# Fraction of the inversion charge in the central half of a double-gate body

## Problem

A long-channel double-gate transistor has an undoped germanium body of thickness $t$ between two identical gates at the same potential. The electron density is $n_0$ in the mid-plane and $n_s$ at each body surface. The parameter $b$, with $0<b<\pi/2$, is defined by $n_s/n_0=1/\cos^2 b$.

1. Derive the electron density across the body.
2. Relate $b$ to the electron number $N$ per unit gate area, counted over the whole thickness.
3. Find the fraction $f$ of the inversion charge that lies in the central half of the thickness, and express it through $b$ and through $n_s/n_0$.
4. Find the limits of $f$ and of the central charge itself.
5. Find the thickness of the central layer that holds half of the charge.
6. Evaluate the results for $t=$ 15 nm, $T=$ 300 K and $N=$ 2 × 10¹² cm$^{-2}$.

## Premises and conventions

The coordinate $x$ runs across the body from $-t/2$ to $t/2$, with the mid-plane at $x=0$. The elementary charge is $q>0$, the electrostatic potential is $\psi$, and $V_T=k_BT/q$ is the thermal voltage. A prime denotes $d/dx$. The premises are these:

- **Long channel.** The second derivative of $\psi$ along the channel is dropped from Poisson's equation, and $\psi$ does not vary along the gate width. Each cross-section is then a one-dimensional problem in $x$.
- **Mobile electrons alone.** Dopants, holes and trapped charge in the body are left out, so the charge density is $-qn$.
- **Classical, non-degenerate electrons.** The density follows the local potential by Boltzmann statistics, and the electron quasi-Fermi level is constant across the thickness.
- **Uniform body.** The permittivity $\varepsilon$ and the band parameters do not depend on $x$.
- **Symmetry.** The potential is even in $x$, hence $\psi'(0)=0$.

"Moderate inversion" means here that the potential difference between surface and mid-plane lies between $V_T/2$ and $2V_T$.

## Solution 1: the density profile

Define the potential relative to the mid-plane in units of the thermal voltage,

$$v(x)=\frac{\psi(x)-\psi(0)}{V_T}.$$

Boltzmann statistics with a constant quasi-Fermi level gives

$$n(x)=n_0e^{v(x)}.$$

Poisson's equation is $\varepsilon\psi''=qn$, because the charge density is $-qn$. Division by $\varepsilon V_T$ turns it into

$$v''=2\kappa^2e^{v},\qquad \kappa^2=\frac{qn_0}{2\varepsilon V_T},\qquad \kappa>0,$$

with $v(0)=0$ by definition and $v'(0)=0$ by symmetry.

**First integration.** Multiplication by $2v'$ makes both sides total derivatives:

$$\frac{d}{dx}(v')^2=4\kappa^2\frac{d}{dx}e^v.$$

Integration from the mid-plane to $x$ gives

$$(v')^2=4\kappa^2\left(e^v-1\right).$$

Since $v''>0$ and $v'(0)=0$, the derivative $v'$ is positive for $x>0$. The positive root therefore applies in the right half of the body.

**Second integration.** Put $e^{-v/2}=\cos\theta$ with $0\le\theta<\pi/2$. Then

$$v=-2\ln\cos\theta,\qquad v'=2\theta'\tan\theta,\qquad e^v-1=\tan^2\theta.$$

The positive root becomes $2\theta'\tan\theta=2\kappa\tan\theta$. For $x>0$ the factor $\tan\theta$ is positive and can be divided out, which leaves $\theta'=\kappa$. Because $v(0)=0$ requires $\theta(0)=0$, the result is $\theta=\kappa x$ and

$$v(x)=-2\ln\cos\kappa x.$$

**Check by insertion.** This function has $v'=2\kappa\tan\kappa x$ and $v''=2\kappa^2/\cos^2\kappa x=2\kappa^2e^v$. It satisfies the differential equation and both conditions at $x=0$. The right-hand side of the equation is a smooth function of $v$, so the initial-value problem has one solution, and the formula holds in the left half too.

The density is

$$n(x)=\frac{n_0}{\cos^2\kappa x}.$$

At the surface, $n_s/n_0=1/\cos^2(\kappa t/2)$. A finite density throughout the body requires $\kappa t/2<\pi/2$. Comparison with the definition of $b$ then gives

$$b=\frac{\kappa t}{2},\qquad \boxed{n(x)=\frac{n_0}{\cos^2(2bx/t)}}.$$

## Solution 2: the total charge fixes $b$

The antiderivative of $1/\cos^2\kappa x$ is $\tan(\kappa x)/\kappa$. Hence

$$N=\int_{-t/2}^{t/2}n\,dx=\frac{2n_0}{\kappa}\tan b.$$

The definition of $\kappa$ gives $n_0=2\varepsilon V_T\kappa^2/q$. With $\kappa=2b/t$ this is

$$n_0=\frac{8\varepsilon V_Tb^2}{qt^2}.$$

Insertion into the expression for $N$ yields

$$\boxed{b\tan b=G,\qquad G=\frac{qNt}{8\varepsilon V_T}}.$$

The derivative of the left side with respect to $b$ is $\tan b+b/\cos^2b$, which is positive on $0<b<\pi/2$. The left side rises from 0 without bound, so each positive $N$ determines one value of $b$.

**Check by Gauss's law.** By symmetry each half of the body holds $N/2$ electrons per unit area, and the field vanishes in the mid-plane. Gauss's law for one half then requires $\varepsilon\psi'(t/2)=qN/2$. The profile gives $\varepsilon\psi'(t/2)=2\varepsilon V_T\kappa\tan b=4\varepsilon V_Tb\tan b/t$, which equals $qN/2$ by the boxed relation.

## Solution 3: the charge in the central half

The central half of the thickness is $|x|<t/4$. At its edge the argument of the tangent is $\kappa t/4=b/2$. The electron number per unit area in this layer is therefore

$$N_c=\int_{-t/4}^{t/4}n\,dx=\frac{2n_0}{\kappa}\tan\frac b2.$$

Every electron carries the same charge, so the charge fraction equals the number fraction:

$$f=\frac{N_c}{N}=\frac{\tan(b/2)}{\tan b}.$$

The double-angle formula $\tan b=2\tan(b/2)/[1-\tan^2(b/2)]$ removes the quotient:

$$\boxed{f=\frac{\tan(b/2)}{\tan b}=\frac12\left(1-\tan^2\frac b2\right)}.$$

To eliminate $b$, use $\tan^2(b/2)=(1-\cos b)/(1+\cos b)$. This gives

$$f=\frac{\cos b}{1+\cos b}.$$

On $0<b<\pi/2$ the cosine is positive, so $\cos b=\sqrt{n_0/n_s}$ and

$$\boxed{f=\frac{1}{1+\sqrt{n_s/n_0}}}.$$

The two outer quarters together hold the fraction $1-f=1/(1+\cos b)$. The ratio of central to outer charge is thus

$$\frac{f}{1-f}=\cos b=\sqrt{\frac{n_0}{n_s}}.$$

Both regions have the total thickness $t/2$, so this is also the ratio of their mean densities.

## Solution 4: limits

**Direction of change.** Differentiation gives

$$\frac{df}{db}=-\frac{\tan(b/2)}{2\cos^2(b/2)}<0.$$

The fraction falls steadily as $b$ grows, and $b$ grows with $N$ at fixed $t$, $T$ and $\varepsilon$.

**Volume inversion, $b\to0$.** Here $n_s/n_0\to1$: the density becomes uniform and $f\to1/2$. For small $b$, $\tan^2(b/2)$ tends to $b^2/4$ and $G$ tends to $b^2$, each in the sense that the ratio tends to 1. The first correction is therefore

$$f=\frac12-\frac G8+\dots$$

**Strong inversion, $b\to\pi/2$.** Here $n_s/n_0\to\infty$ and $\tan(b/2)\to1$, so $f\to0$.

**The central charge.** Multiplication of $f$ by $N=8\varepsilon V_Tb\tan b/(qt)$ gives

$$N_c=\frac{8\varepsilon V_T}{qt}\,b\tan\frac b2.$$

Both $b$ and $\tan(b/2)$ increase, so $N_c$ increases with $N$. Its limit for $b\to\pi/2$ is finite:

$$\boxed{N_{c,\max}=\frac{4\pi\varepsilon V_T}{qt}}.$$

The fraction vanishes in strong inversion because the total charge grows without bound while the central charge saturates.

The curve for the central half bends over towards $N_{c,\max}$, while that for the two outer quarters together keeps rising. Both sheet densities are plotted against $N$ for a germanium body with $t=$ 15 nm, $T=$ 300 K and relative permittivity 16.2. At small $N$ the two curves nearly coincide, as volume inversion requires.

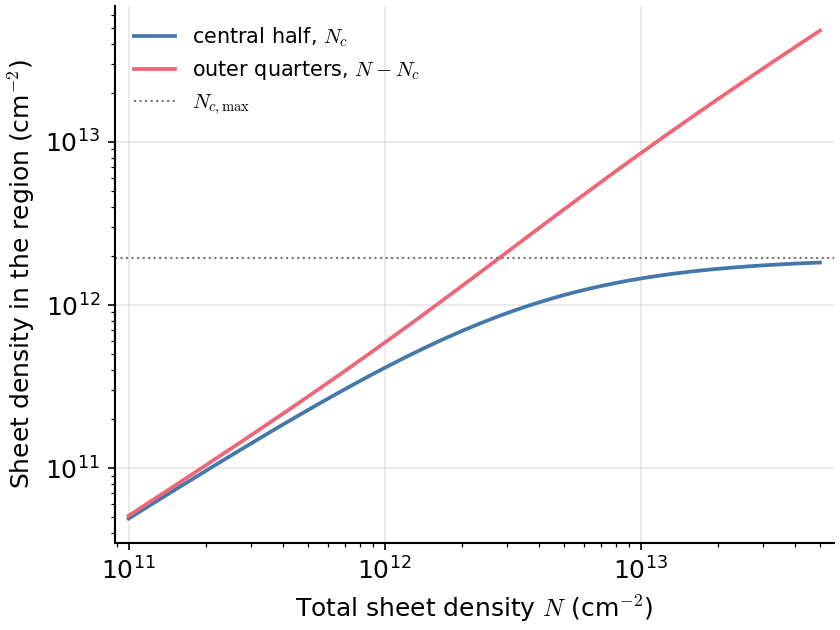

## Solution 5: the layer that holds half of the charge

Consider the central layer $|x|<st/2$ with $0<s<1$. Its edge corresponds to the angle $sb$, so its charge fraction is $\tan(sb)/\tan b$. Setting this equal to $1/2$ gives

$$\boxed{s_{1/2}=\frac1b\arctan\left(\frac{\tan b}{2}\right)}.$$

The charge fraction increases with $s$, and at $s=1/2$ it equals $f<1/2$. It follows that $s_{1/2}>1/2$: the layer holding half of the charge is thicker than half of the body.

## Solution 6: numerical illustration

The body is germanium with the compiled static relative permittivity 16.2 at 300 K (Ioffe Institute). The thickness, temperature and sheet density are those given in the problem.

**Step 1: thermal voltage and charge parameter.** The thermal voltage is $V_T=$ 25.9 mV. The relation of Solution 2 gives

$G=qNt/(8\varepsilon V_T)=$ 1.62.

**Step 2: the angle.** The root of $b\tan b=G$ between 0 and $\pi/2$ is $b=$ 1.012 rad.

**Step 3: densities and charge division.** The formulas above give the following values.

| Quantity | Value |
|---|---|
| Mid-plane density $n_0$ | 8.43 × 10¹⁷ cm$^{-3}$ |
| Surface density $n_s$ | 3.00 × 10¹⁸ cm$^{-3}$ |
| Density ratio $n_s/n_0$ | 3.56 |
| Potential difference $V_T\ln(n_s/n_0)$ | 32.8 mV |
| Central fraction $f$ | 0.346 |
| Central sheet density $N_c$ | 6.93 × 10¹¹ cm$^{-2}$ |
| Outer sheet density $N-N_c$ | 1.31 × 10¹² cm$^{-2}$ |
| Saturation value $N_{c,\max}$ | 1.94 × 10¹² cm$^{-2}$ |
| Thickness of the half-charge layer $s_{1/2}t$ | 10.0 nm |

The potential difference lies between $V_T/2$ and $2V_T$, so the body is in moderate inversion by the stated convention.

**Step 4: check.** Numerical integration of $1/\cos^2(2bx/t)$ over the central half, divided by its integral over the whole body, gives 0.346, in agreement with the closed formula.

**Answer.** Within the stated classical model, the central half of the 15 nm germanium body holds 34.6 percent of the inversion charge, and the two outer quarters together hold 65.4 percent.